Dear colleague,

A (001) semiconductor film under an in-plane thermal mismatch strain of 0.2 percent has its six conduction-band valleys split into a pair and a quartet. The question is this: if one condition of the film is changed while the others stay put, in which direction does the splitting move, and by how much? I take six changes: the sign of the strain, the growth temperature, one elastic constant, a pressure on the surface, a cut into a fin, and the operating temperature. For each I give the reasoning first and the calculation second.

THE FILM AND THE CONVENTIONS

The film is a model semiconductor with the diamond crystal structure. Its six equivalent valleys are assumed to lie on the cube axes (Δ valleys). The axes x and y lie in the film and z is its normal. Δ2 denotes the two valleys on ±z, and Δ4 the four on ±x and ±y. Energies are electron energies. Strain and stress are positive in tension, and strain is measured from the free lattice at the same temperature. The starting film is in tension, e = +0.2 percent at T = 300 K.

The model parameters are an assumed shear deformation potential Ξ_u = 8 eV and assumed elastic constants C11 = 1000 GPa and C12 = 100 GPa. All of them are taken as independent of temperature. The results below therefore belong to this model. The strain is treated to first order, and the splitting is the part due to strain, with no confinement energy included.

THE SPLITTING

In the Herring–Vogt convention, the valley on cube axis i shifts by

δE_i = Ξ_d (ε_xx + ε_yy + ε_zz) + Ξ_u ε_ii.

The Ξ_d term is the same for all six valleys and drops out of every difference. What remains is

E(x) − E(z) = Ξ_u (ε_xx − ε_zz).

The substrate fixes ε_xx = ε_yy = e. The surface is free, so the normal stress vanishes:

σ_zz = C11 ε_zz + 2 C12 e = 0, hence ε_zz = −2 (C12/C11) e.

With D = E(Δ4) − E(Δ2), this gives

D = Ξ_u (1 + 2 C12/C11) e.

The 1 in the bracket comes from the in-plane stretch. The term 2 C12/C11 comes from the thinning of the film that accompanies it. Since Ξ_u is positive here, tension puts Δ2 below Δ4. For the starting film, ε_zz = −0.0400 percent and D = 19.2 meV.

The mean shift of the six valleys is (Ξ_d + Ξ_u/3)(ε_xx + ε_yy + ε_zz). Measured from this mean, Δ2 moves by −2D/3 and Δ4 by +D/3, so the six shifts add up to zero.

FROM SPLITTING TO MOBILITY

To see what D does to a current along x, let the electrons be nondegenerate and the valleys parabolic, with masses that strain leaves unchanged. Let one constant relaxation time serve all valleys. The mobility along x is then proportional to the mean of 1/m_x.

Electrons in the ±x valleys carry the longitudinal mass m_l along x. Those in the ±y and ±z valleys carry the transverse mass m_t. If h is the fraction of electrons in the ±x pair, the mobility is proportional to

G = 1 − (1 − m_t/m_l) h,

with an assumed mass ratio m_t/m_l = 0.2. A smaller h thus means a larger mobility.

Let u = exp(−D/k_BT). The Boltzmann weights of the z, x and y pairs are 1, u and u, so

h = u/(1 + 2u).

Without strain, u = 1 and h = 1/3. In the starting film h = 0.244, and the mobility is 9.77 percent above that of the unstrained film.

CHANGE 1: THE STRAIN IS REVERSED

Reasoning. D is linear in e. Compression of the same size therefore gives a splitting of the same size and opposite sign, and the quartet becomes the lower set. The lowest band edge does not mirror itself, however. In tension it lies 2D/3 below the valley mean. In compression it lies |D|/3 below, because the downward shift is now shared by four valleys instead of two.

The mobility must drop below the unstrained value, since electrons move into the x and y pairs. The drop should be smaller than the former gain: the quartet contains the y pair, which is light along x, as well as the heavy x pair.

Calculation. The splitting goes from 19.2 meV to −19.2 meV, a change of −38.4 meV. Keep u = exp(−|D|/k_BT), which is below 1. In compression the weights of z, x and y are u, 1 and 1, so h = 1/(2 + u). The departures from 1/3 are

tension: 1/3 − u/(1 + 2u) = (1 − u)/[3(1 + 2u)],
compression: 1/(2 + u) − 1/3 = (1 − u)/[3(2 + u)].

The ratio of gain to loss is (2 + u)/(1 + 2u), which exceeds 1 for every u below 1. For our film the gain of 9.77 percent turns into a loss of 7.70 percent.

The mobility rises further in tension than it falls in compression, and on the compressive side the curve levels off sooner. Plotted is the mobility change along x, relative to the unstrained film, against the in-plane strain e, with T = 300 K, Ξ_u = 8 eV, C11 = 1000 GPa, C12 = 100 GPa and m_t/m_l = 0.2 held fixed. The vertical lines mark the starting film and the film with its strain reversed.

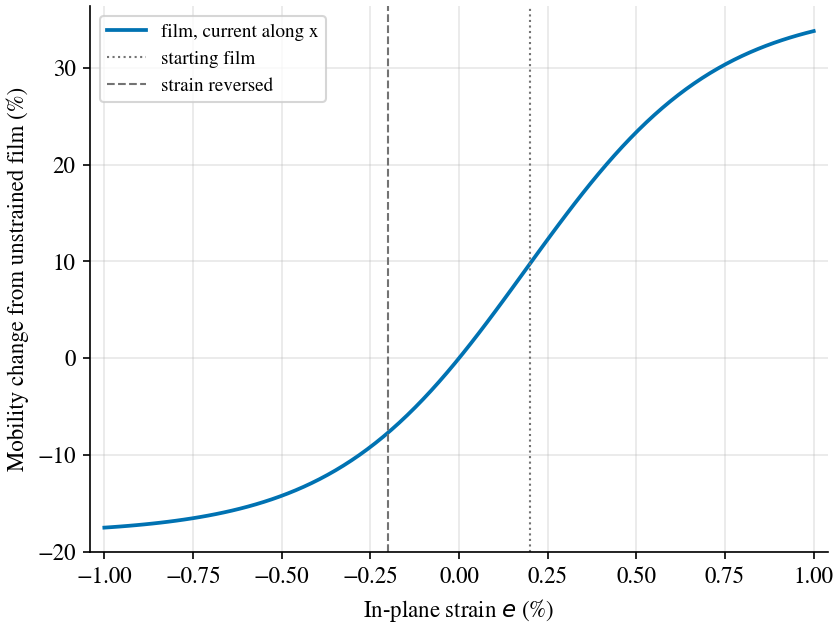

CHANGE 2: THE FILM IS GROWN AT A LOWER TEMPERATURE

Reasoning. Let the film be free of stress at its growth temperature T_g and bonded to a thick substrate that sets its in-plane length during cooling. Tension arises because the free film would shrink more than the substrate. A shorter cooling interval leaves less strain, and so a smaller D of the same sign. The elastic ratio and Ξ_u play no part in the relative change.

Calculation. Let δα be the thermal expansion coefficient of the film minus that of the substrate, taken as constant. Then

e = δα (T_g − T).

An assumed growth temperature of 1100 K and the strain of 0.2 percent at 300 K fix δα = 2.50 × 10⁻⁶ K⁻¹. If the film is grown at 900 K instead, the strain becomes 0.150 percent. The splitting falls to 14.4 meV, a change of −4.80 meV. The ratio of new to old splitting is the ratio of the two cooling intervals, 0.750.

CHANGE 3: C12 IS DOUBLED

Reasoning. Hold C11 and the in-plane strain fixed. A larger C12 couples the in-plane stretch more strongly to the normal direction, so the free film thins more. The difference between ε_xx and ε_zz grows, and D grows with it. It cannot double, because the part of D due to the in-plane stretch stays as it was. If C11 were doubled along with C12, D would not change at all, since the two constants enter through their ratio.

Calculation. The change is

δD = 2 Ξ_u e δC12/C11.

With C12 raised from 100 to 200 GPa, D rises to 22.4 meV, a change of +3.20 meV. The splitting is multiplied by 1.17.

CHANGE 4: A PRESSURE ACTS ON THE SURFACE

Reasoning. Suppose a layer on top presses on the film with a pressure p while the in-plane strain stays at e. The pressure thins the film further. That lowers the z valleys relative to the others, just as in-plane tension does, so D increases. The added amount should not depend on e, because the response is linear. In a film under compression, where D is negative, the same pressure therefore moves D upward, towards zero.

Calculation. The condition at the surface is now C11 ε_zz + 2 C12 e = −p. It gives

ε_zz = −(2 C12 e + p)/C11,
D = Ξ_u (1 + 2 C12/C11) e + Ξ_u p/C11.

For p = 1 GPa the second term is 8 meV, and D rises from 19.2 to 27.2 meV.

Two special cases check the formula. First, let the surface be pulled until the film has its unstrained thickness. This takes a tensile normal stress 2 C12 e = 0.400 GPa and leaves D = Ξ_u e = 16 meV, the in-plane part alone. Second, let the normal stress be (C11 + 2 C12) e = 2.40 GPa, again tensile. Then ε_zz = e, the strain is the same along all three axes, and D vanishes, as cubic symmetry demands. For the film of Change 1, with its strain reversed, a pressure of that same size removes the splitting.

CHANGE 5: THE FILM IS CUT INTO A FIN

Reasoning. Let the fin run along x and keep the strain e in that direction. Let its side faces be free and the stress across it fully relaxed. The y direction now behaves like the z direction: both contract. The y valleys leave the upper set and join the z valleys, so the sixfold set splits into four low valleys and two high ones.

The height of the x valleys above the z valleys should fall. In the film, the stretch along y helped to thin the film along z, and that help is gone. The current along x feels two opposing effects. The released y valleys offer more low-energy states with the light mass, which empties the heavy x pair. The smaller energy gap refills it. The calculation has to decide between them.

Calculation. The free faces require σ_yy = σ_zz = 0. By symmetry ε_yy = ε_zz, and

C12 e + (C11 + C12) ε_zz = 0, hence ε_zz = −e C12/(C11 + C12).

The valley energies obey

E(y) − E(z) = 0,
E(x) − E(z) = Ξ_u [1 + C12/(C11 + C12)] e.

For positive C12, C12/(C11 + C12) is smaller than 2 C12/C11, so the gap does fall. It goes from 19.2 to 17.5 meV.

For the populations, let u′ be the Boltzmann factor of this new gap. The weights of z, y and x are 1, 1 and u′, so h = u′/(2 + u′). This gives h = 0.203, against 0.244 in the film. The additional light states win, and the mobility along the fin is 4.07 percent above that of the uncut film. A smaller gap thus goes together with a larger mobility, because the cut also changes which valleys lie below the gap.

CHANGE 6: THE FILM IS OPERATED AT A HIGHER TEMPERATURE

Reasoning. Warming the film acts twice. It brings the film closer to its growth temperature, which reduces the mismatch strain and hence D. It also raises k_BT, which spreads the electrons more evenly over whatever splitting is left. Both effects push h towards 1/3, so the mobility advantage over an unstrained film at the same temperature must shrink.

Calculation. With e = δα (T_g − T), the ratio D/k_BT is proportional to (T_g − T)/T. Its logarithmic slope is

d ln(D/k_BT)/dT = −1/(T_g − T) − 1/T.

The first term is the loss of strain and the second the rise of k_BT. At 300 K the second is larger by the factor (T_g − T)/T = 2.67.

At 400 K the strain is 0.175 percent and D = 16.8 meV, a change of −2.40 meV. The fraction h rises from 0.244 to 0.276. Had D stayed at its former value, h would have reached 0.267, so the larger part of the rise comes from k_BT. The mobility advantage over the unstrained film falls from 9.77 to 6.29 percent.

THE ANSWERS SIDE BY SIDE

Starting film: D = 19.2 meV.
1. Strain reversed: D = −19.2 meV.
2. Growth at 900 K: D = 14.4 meV.
3. C12 doubled: D = 22.4 meV.
4. Pressure of 1 GPa on the surface: D = 27.2 meV.
5. Fin along x: E(x) − E(z) = 17.5 meV, with the y and z valleys level.
6. Operation at 400 K: D = 16.8 meV.

One rule gives the sign in every line. Find out how the change alters ε_xx − ε_zz: if this difference grows, the x valleys rise relative to the z valleys, and if it shrinks, they fall. Multiplying the change by Ξ_u gives the size. For the fin, the same rule applied to ε_yy − ε_zz places the y valleys as well.